\section*{Question}

A spin-$\tfrac12$ Heisenberg antiferromagnet, $J>0$ and $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$, lives on a four-site rhombus of the triangular lattice. The sites 1, 2, 3, 4 lie at $0,\ \mathbf a_1,\ \mathbf a_2,\ \mathbf a_1+\mathbf a_2$, where $\mathbf a_1,\mathbf a_2$ have equal length and enclose $60^\circ$. All pairs except $(1,4)$ are nearest neighbours. The trial state is
\begin{equation}
|\Psi\rangle=P_G\exp\Bigl(\tfrac12\sum_{i\sigma,j\sigma'}F_{i\sigma,j\sigma'}c^\dagger_{i\sigma}c^\dagger_{j\sigma'}\Bigr)|0\rangle ,
\end{equation}
where $P_G$ keeps one fermion per site and $F$ is antisymmetric.

\textbf{Pair amplitudes.} For opposite spins $F_{i\uparrow,j\downarrow}=-F_{i\downarrow,j\uparrow}=f_{ij}=f_{ji}$, with $f_{ij}=f$ on nearest neighbours and $f_{14}=p$. For like spins $F_{i\sigma,j\sigma}=t$ if $j$ is reached from $i$ by $+\mathbf a_1$, $-t$ if by $-\mathbf a_1$, and zero otherwise. The assumed model values are $f=1$, $p=0.3$, $t=0.2$.

With basis states $c^\dagger_{1\sigma_1}\cdots c^\dagger_{4\sigma_4}|0\rangle$, the amplitude is $\psi(\sigma)=\mathrm{pf}\,A$, $A_{ij}=F_{i\sigma_i,j\sigma_j}$. The walker is at $\sigma=(\uparrow\uparrow\downarrow\downarrow)$. Predict the sign and size of the response, first by reasoning and then by calculation, when

(a) all pair amplitudes are multiplied by $\lambda=1.05$;

(b) $p$ alone is raised by $\delta=0.1$;

(c) spin 2 is reversed;

(d) $t$ is raised from zero to its stated value, the response being that of the local estimator of $\mathbf S_2\cdot\mathbf S_3$.

\section*{Solution}

\subsection*{Tools}

Let $A$ be skew, of even order $N$, with $\mathrm{pf}\,A\neq0$ and $G=A^{-1}$. Since $(\mathrm{pf}\,A)^2=\det A$, Jacobi's formula $d\ln\det A=\mathrm{tr}(G\,dA)$ gives
\begin{equation}
d\ln\mathrm{pf}\,A=\tfrac12\,\mathrm{tr}(G\,dA).
\end{equation}
If $A_{ij}$ alone changes, together with $A_{ji}=-A_{ij}$, this is $G_{ji}\,dA_{ij}$.

Now let $B$ differ from $A$ only in row and column $k$:
\begin{equation}
B=A+e_kv^T-ve_k^T,\qquad v_j=B_{kj}-A_{kj}.
\end{equation}
Each term of a Pfaffian pairs site $k$ once, so $\mathrm{pf}$ is affine in $v$ and its first-order change is the whole change. With $\sum_jA_{kj}G_{jk}=1$,
\begin{equation}
r=\frac{\mathrm{pf}\,B}{\mathrm{pf}\,A}=1+v^TGe_k=\sum_jB_{kj}G_{jk}.
\end{equation}
For $r\neq0$ the Woodbury identity, applied to the rank-two change, gives
\begin{equation}
B^{-1}=G+\frac{uw^T-wu^T}{r},\qquad u=Ge_k,\quad w=Gv .
\end{equation}
The product $Gv$ and the two outer products each take $O(N^2)$ operations, and so does the update.

For four sites $\mathrm{pf}\,A=A_{12}A_{34}-A_{13}A_{24}+A_{14}A_{23}$. At $\sigma$ the entries are $A_{12}=A_{34}=t$, $A_{13}=A_{23}=A_{24}=f$, $A_{14}=p$. Hence
\begin{equation}
\psi(\sigma)=P=t^2-f(f-p),\qquad
G=\frac1P\begin{pmatrix}0&-t&f&-f\\ t&0&-p&f\\ -f&p&0&-t\\ f&-f&t&0\end{pmatrix}.
\end{equation}
The stated values give $P=-0.660$. The negative pairing $(13)(24)$ outweighs the two positive ones.

\subsection*{(a) All amplitudes scaled}

\textit{Reasoning.} Each term contains two pairs, so $|\psi|$ must grow as the square of $\lambda$, without a change of sign. Ratios between configurations cannot respond.

\textit{Calculation.} Here $dA=A\,d\lambda/\lambda$, so
\begin{equation}
d\ln\psi=\tfrac12\,\mathrm{tr}(GA)\,\frac{d\lambda}{\lambda}=\frac N2\,\frac{d\lambda}{\lambda}=2\,\frac{d\lambda}{\lambda}.
\end{equation}
Integration gives the factor $\lambda^2=1.1025$. It is the same for every $\sigma$ and cancels from all ratios.

\subsection*{(b) Diagonal amplitude raised}

\textit{Reasoning.} The amplitude $p$ enters through $(14)(23)$, which is positive, while $\psi$ is negative. Raising $p$ therefore increases the cancellation, and $|\psi|$ falls. The change of $\psi$ is $f\delta$, to be compared with $|P|$.

\textit{Calculation.} Only $A_{14}$ changes, and $\psi$ is affine in it:
\begin{equation}
\frac{\psi(p+\delta)}{\psi(p)}=1+\delta\,G_{41}=1+\frac{f\delta}{P}=0.848.
\end{equation}
The ratio reaches zero at $\delta=-P/f=0.660$. There $A$ is singular, and beyond it $\psi(\sigma)$ has the opposite sign.

\subsection*{(c) Spin 2 reversed}

\textit{Reasoning.} The configuration $(\uparrow\downarrow\downarrow\downarrow)$ cannot be covered by two opposite-spin pairs. One like-spin pair is needed, so the new amplitude is proportional to $t$ and vanishes at $t=0$. The surviving pairing $(12)(34)$ is positive, so the ratio to $P$ is negative.

\textit{Calculation.} The new row 2 is $(-f,0,0,0)$, and
\begin{equation}
r=B_{21}G_{12}=\frac{ft}{P}=-0.303.
\end{equation}
For the next move the inverse is updated with
\begin{equation}
v=(t-f,\,0,\,-f,\,-f)^T,\qquad u=\frac1P(-t,\,0,\,p,\,-f)^T,
\end{equation}
and $w_2=1-r$, $w_3=-w_4=f^2/P$. The two elements needed below are
\begin{equation}
(B^{-1})_{23}=-\frac{p}{ft},\qquad (B^{-1})_{43}=\frac1t .
\end{equation}

\subsection*{(d) Triplet amplitude switched on}

In the site-ordered basis spin operators produce no extra fermion sign. Spins 2 and 3 are antiparallel, so the local estimator is
\begin{equation}
\frac{\langle\sigma|\mathbf S_2\cdot\mathbf S_3|\Psi\rangle}{\langle\sigma|\Psi\rangle}=-\frac14+\frac R2,\qquad R=\frac{\psi(\uparrow\downarrow\uparrow\downarrow)}{\psi(\uparrow\uparrow\downarrow\downarrow)} .
\end{equation}

\textit{Reasoning.} In the exchanged configuration the like-spin pairs $(1,3)$ and $(2,4)$ lie along $\mathbf a_2$, where the triplet amplitude is zero. The numerator of $R$ therefore does not depend on $t$. In the denominator $t^2$ opposes the negative part, so its magnitude falls and $|R|$ grows. The effect is even in $t$ and has no linear term at $t=0$. Its relative size is set by $t^2$ against $f(f-p)$.

\textit{Calculation.} Reverse spin 3 after spin 2. The new row 3 is $(0,f,0,f)$, and the second ratio is
\begin{equation}
r'=f\,(B^{-1})_{23}+f\,(B^{-1})_{43}=\frac{f-p}{t}.
\end{equation}
The product of the two ratios is
\begin{equation}
R=r\,r'=\frac{f(f-p)}{P}=-\frac{f(f-p)}{f(f-p)-t^2}.
\end{equation}
At $t=0$ the intermediate amplitude vanishes and the two-step route is barred. The two end amplitudes are polynomials in $t$, however, so the last expression still holds and gives $R(0)=-1$.

The derivative formula confirms the trend:
\begin{equation}
\frac{\partial\ln|R|}{\partial t}=-(G_{21}+G_{43})=-\frac{2t}{P}>0\qquad(t>0,\ P<0).
\end{equation}
At the stated $t$, $R=-1.06$. The local energy of bond $(2,3)$ changes by
\begin{equation}
\frac J2\,[R(t)-R(0)]=-\frac J2\,\frac{t^2}{f(f-p)-t^2}=-0.0303\,J .
\end{equation}
The triplet amplitude thus lowers this bond's local energy at $\sigma$.

The change of the local energy of bond $(2,3)$ from its value at $t=0$, in units of $J$, is plotted against $t$ for fixed $f=1$ and $p=0.3$, together with its leading term $-t^2/[2f(f-p)]$. Both curves start with zero slope and lie close together at the stated $t$. At larger $t$ the full result falls increasingly below the quadratic term, because $t^2$ cancels more of $f(f-p)$ in the denominator.

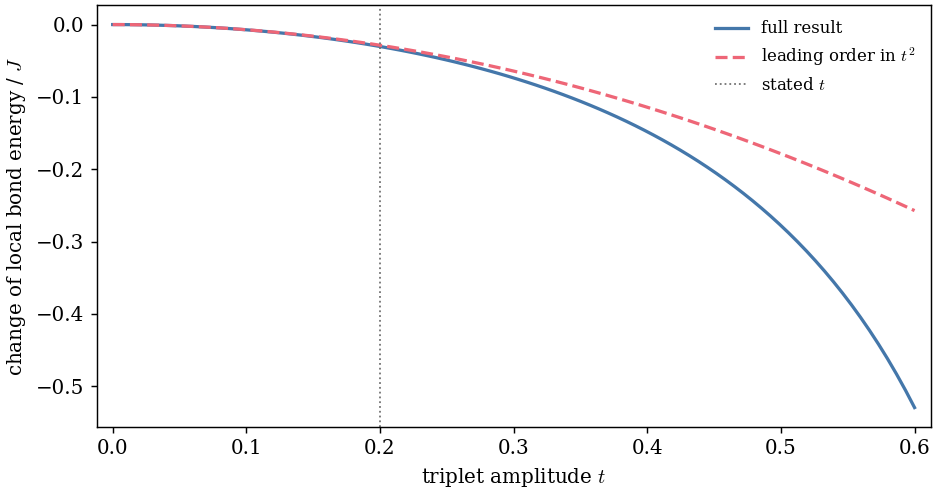

